# Amplitude error in a larger molecule

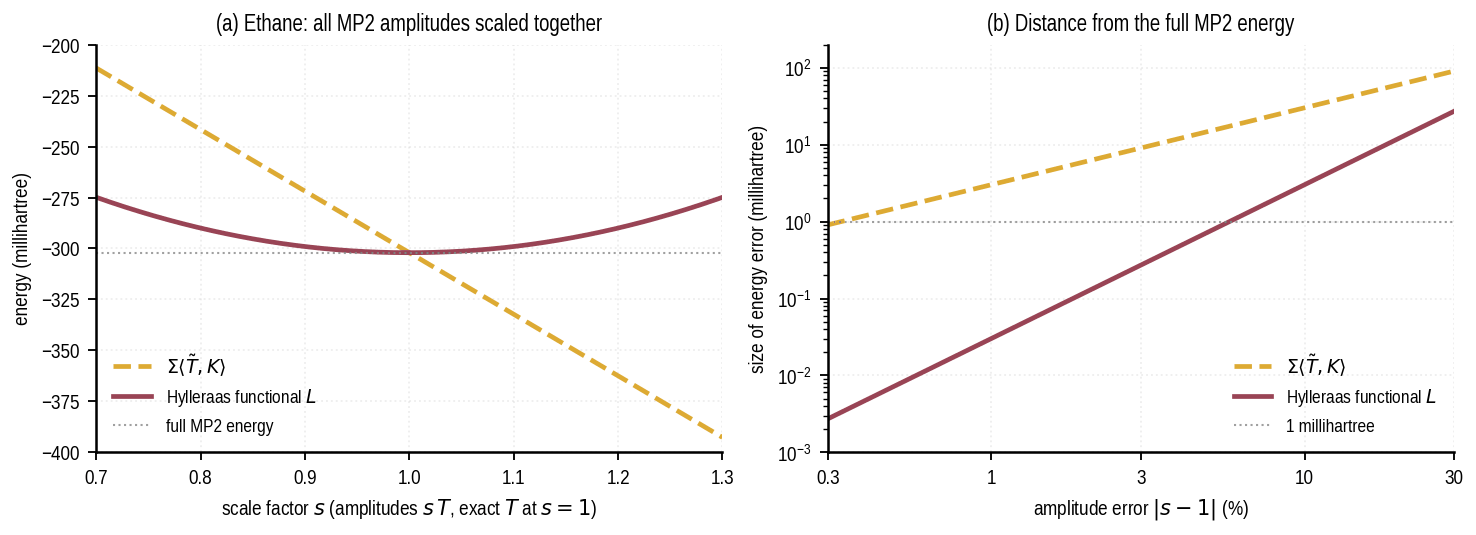

For ethane (cc-pVDZ basis), all MP2 amplitudes $T$ are multiplied by one factor $s$. The correlation energy is then evaluated in two ways: by contracting the amplitudes with the integrals $K$ (dashed, $\tilde T=2T-T^T$), or from the Hylleraas functional $L$ (solid), which is stationary at the exact amplitudes.

A larger molecule has ten times ethane's MP2 correlation energy. Its amplitudes are also all scaled by one factor. What is the largest amplitude error that keeps $L$ within 1 millihartree of the full MP2 energy?

- **A.** 0.03%
- **B.** 0.6%
- **C.** 1.8%
- **D.** 6%

**Answer: C.** In panel (b), the solid line climbs two decades for each decade of amplitude error, so the energy error goes as $|E|(s-1)^2$. With $|E|$ ten times larger, the allowed $|s-1|$ shrinks by $\sqrt{10}\approx3.2$. Apply that to the point where the solid line meets the dotted one.

**Why the others fail**

- **A** starts from the dashed line's crossing and divides by 10. That is the limit for the contraction, not for $L$.
- **B** starts from the right crossing but divides by 10, as if the error were linear. It uses only about a tenth of the allowed energy error.
- **D** keeps ethane's limit, and $L$ would miss by about 10 millihartree.